## Copper consumed in flattening a step with static recess etching

A copper film has a raised surface and a recessed surface, separated by a step of initial height $H$. During polishing the pad touches the raised surface, and slurry fills the recess. Both surfaces lose copper until they reach the same level. The task is to find how much thickness each one loses.

### Premises and conventions

- Heights $z_u$ (raised) and $z_r$ (recessed) are measured upward from a fixed plane in the wafer. The step is $h = z_u - z_r$, with $h(0)=H>0$.
- $R$ is the **total** polishing rate: the thickness lost per unit time by copper in contact with pad and slurry, as measured on a copper film before and after polishing. Every process that removes copper during contact, dissolution included, contributes to this loss.
- $S$ is the static rate: the thickness lost per unit time by copper that is wetted by the slurry and untouched by the pad.
- $R$ and $S$ are constant, with $0\le S<R$. The pad stays out of the recess until $h=0$.
- Both surfaces are flat and move vertically, and copper remains under each of them until the step has gone.
- $C_u$ and $C_r$ are the thicknesses consumed from the raised and the recessed surface by the time $t_f$ at which $h=0$.

A soft-landing polish here means a copper polish that is to end with a flat surface while copper still covers the barrier layer. The example has $H=$ 200 nm, $R=$ 100 nm/min and $S=$ 10 nm/min.

### An attempt that goes wrong

**The following derivation is wrong. Its results carry a prime.**

> Raised copper is polished by the pad and also dissolved by the slurry, so the two rates add:
>
> $$\frac{dz_u}{dt}=-(R+S). \tag{W1}$$
>
> Recessed copper dissolves at the static rate:
>
> $$\frac{dz_r}{dt}=-S. \tag{W2}$$
>
> Subtraction gives $dh/dt=-R$. The static rate cancels, and the step vanishes at
>
> $$t_f'=\frac{H}{R}. \tag{W3}$$
>
> The consumed thicknesses are the two rates multiplied by this time:
>
> $$C_u'=H\left(1+\frac{S}{R}\right),\qquad C_r'=\frac{HS}{R}. \tag{W4}$$
>
> In the example, $t_f'=$ 2.00 min, $C_u'=$ 220.0 nm and $C_r'=$ 20.0 nm.

### The symptom

Divide the claimed loss of raised copper by the claimed time:

$$\frac{C_u'}{t_f'}=R+S.$$

In the example this is 110.0 nm/min. The measured total rate of the same copper under the same pad and slurry is 100 nm/min. The attempt therefore contradicts the datum from which it started.

A limiting case shows the same fault. Let $S$ approach $R$. Both surfaces then sink at nearly equal rates, so the time needed to close the step must grow without bound. The attempt instead keeps $t_f'=H/R$ and gives $C_u'\to 2H$.

One plausible check does not reveal the slip. Two surfaces that start a height $H$ apart and end level must satisfy $C_u-C_r=H$. The wrong results pass this test, since

$$H\left(1+\frac{S}{R}\right)-\frac{HS}{R}=H.$$

The test compares the two losses with each other. It does not compare either loss with a measured rate.

### The faulty line

The fault is in (W1). Dissolution during contact is already part of the measured $R$, and adding $S$ counts a chemical contribution a second time. The correct line is

$$\frac{dz_u}{dt}=-R. \tag{1}$$

Line (W2) is sound. The later lines follow correctly from the two rates and inherit the fault of the first.

The sum would be right for a different quantity. Define the contact increment $M=R-S$, the amount by which pad contact raises the removal rate above the static rate. The raised surface then sinks at $M+S=R$. This definition requires no assumption that mechanical and chemical removal act independently, because $M$ is simply a difference of two measured rates. In the example $M=$ 90.0 nm/min. The slip amounts to using $R$ where $M$ belongs.

### The mended derivation

With (1) for the raised surface and $dz_r/dt=-S$ for the recess, the step obeys

$$\frac{dh}{dt}=-(R-S),\qquad h(t)=H-(R-S)t. \tag{2}$$

Since $R>S$, the step reaches zero at the finite time

$$t_f=\frac{H}{R-S}. \tag{3}$$

The raised surface sinks at $R$ throughout this time, and the recess at $S$. Hence

$$\boxed{C_u=\frac{RH}{R-S}=\frac{H}{1-S/R},\qquad C_r=\frac{HS}{R-S}.} \tag{4}$$

Their difference is $H(R-S)/(R-S)=H$, as the geometry requires. The ratio $C_u/t_f$ is $R$, so the result also agrees with the measured rate. For $S=0$ the recess stays in place and $C_u=H$. As $S\to R$ from below, $t_f$, $C_u$ and $C_r$ all grow without bound.

### The same result as a pursuit

The raised surface can be regarded as chasing a recess that moves away from it. Let $q=S/R$.

1. The raised surface first sinks by $H$, to the original level of the recess. This takes a time $H/R$.
2. During that time the recess has sunk by $HS/R=qH$, so a step of height $qH$ remains.
3. Removing this height from the raised surface takes a time $qH/R$, during which the recess sinks by a further $q^2H$.

Each stage leaves a step $q$ times as high as the one before. The total loss from the raised surface is the geometric series

$$C_u=H\left(1+q+q^2+\cdots\right)=\frac{H}{1-q},\qquad 0\le q<1,$$

in agreement with (4). The recess loses the same series without its first term:

$$C_r=H\left(q+q^2+\cdots\right)=\frac{qH}{1-q}.$$

The wrong $C_u'=H(1+q)$ consists of the first two terms of the series for $C_u$. The wrong $C_r'=qH$ is the first term of the series for $C_r$. Both therefore omit the same tail,

$$C_u-C_u'=C_r-C_r'=H\left(q^2+q^3+\cdots\right)=\frac{HS^2}{R(R-S)}. \tag{5}$$

### Size of the error

The relative errors follow from (W3), (W4), (3) and (4):

$$\frac{t_f'-t_f}{t_f}=-\frac{S}{R},\qquad
\frac{C_u'-C_u}{C_u}=-\frac{S^2}{R^2},\qquad
\frac{C_r'-C_r}{C_r}=-\frac{S}{R}.$$

For the soft-landing example they give:

| Quantity | Wrong | Correct | Wrong minus correct | Relative error |
|---|---:|---:|---:|---:|
| Flattening time (min) | 2.00 | 2.22 | -0.22 | -10.0 % |
| Raised copper consumed (nm) | 220.0 | 222.2 | -2.2 | -1.0 % |
| Recessed copper consumed (nm) | 20.0 | 22.2 | -2.2 | -10.0 % |

The error in the raised loss is of second order in $S/R$, because two errors partly compensate: the assumed rate is too high and the calculated time is too short. The time itself has a first-order error, and the surface shows it. If polishing stops at $t_f'=H/R$, equation (2) leaves a step

$$h(t_f')=H-(R-S)\frac{H}{R}=\frac{HS}{R}. \tag{6}$$

In the example this is 20.0 nm. The attempt predicts a flat surface at that moment. In the example, the error in the predicted step is thus larger than the error in the predicted raised loss.

The plot below shows the correct and the wrong losses against the static rate $S$, with $H=$ 200 nm and $R=$ 100 nm/min held fixed. The wrong losses follow straight lines, while the correct ones curve upward. At each $S$ the gap is the same for the raised and the recessed surface, as (5) requires, and it widens as $S$ increases.

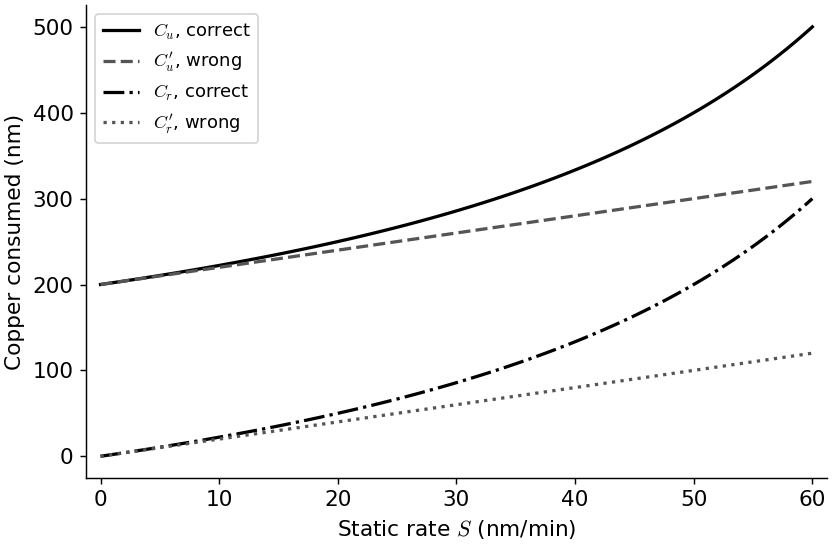

### Average copper loss over a pattern

Let a fraction $f$ of the wafer area be raised and the rest recessed, with the same $R$ and $S$ everywhere in each class. The consumed copper volume divided by the total area is

$$\bar C=fC_u+(1-f)C_r=fH+\frac{HS}{R-S}, \tag{7}$$

where the second form uses $C_u=H+C_r$. The first term is the copper that stands above the original recess level. The second is a layer of thickness $C_r$ lost over the whole area, and it does not depend on $f$. For an assumed raised fraction $f=$ 0.6 the average loss is 142.2 nm, of which 120.0 nm is the copper of the step itself.

### Problem: a limit on the static rate

The raised copper is initially 300 nm thick above the barrier, and at least 50 nm must remain when the surface becomes flat. Keep $H$ and $R$ from the example. Find the largest permitted static rate, and find what happens if the limit is taken from the wrong formula.

**Solution.** The copper available for flattening is $B=$ 250.0 nm, the initial thickness less the required remainder. Since $B>H$, the condition $C_u\le B$ can be met. It gives

$$\frac{H}{1-S/R}\le B\quad\Longrightarrow\quad S\le R\left(1-\frac{H}{B}\right).$$

The largest permitted static rate is 20.0 nm/min.

The wrong condition $H(1+S/R)\le B$ would permit

$$S'=R\left(\frac{B}{H}-1\right),$$

which is 25.0 nm/min. This exceeds the correct limit by the factor $B/H$. At the rate $S'$, polishing until the surface is truly flat consumes 266.7 nm from the raised surface. The remaining copper is 33.3 nm thick, less than the required 50 nm.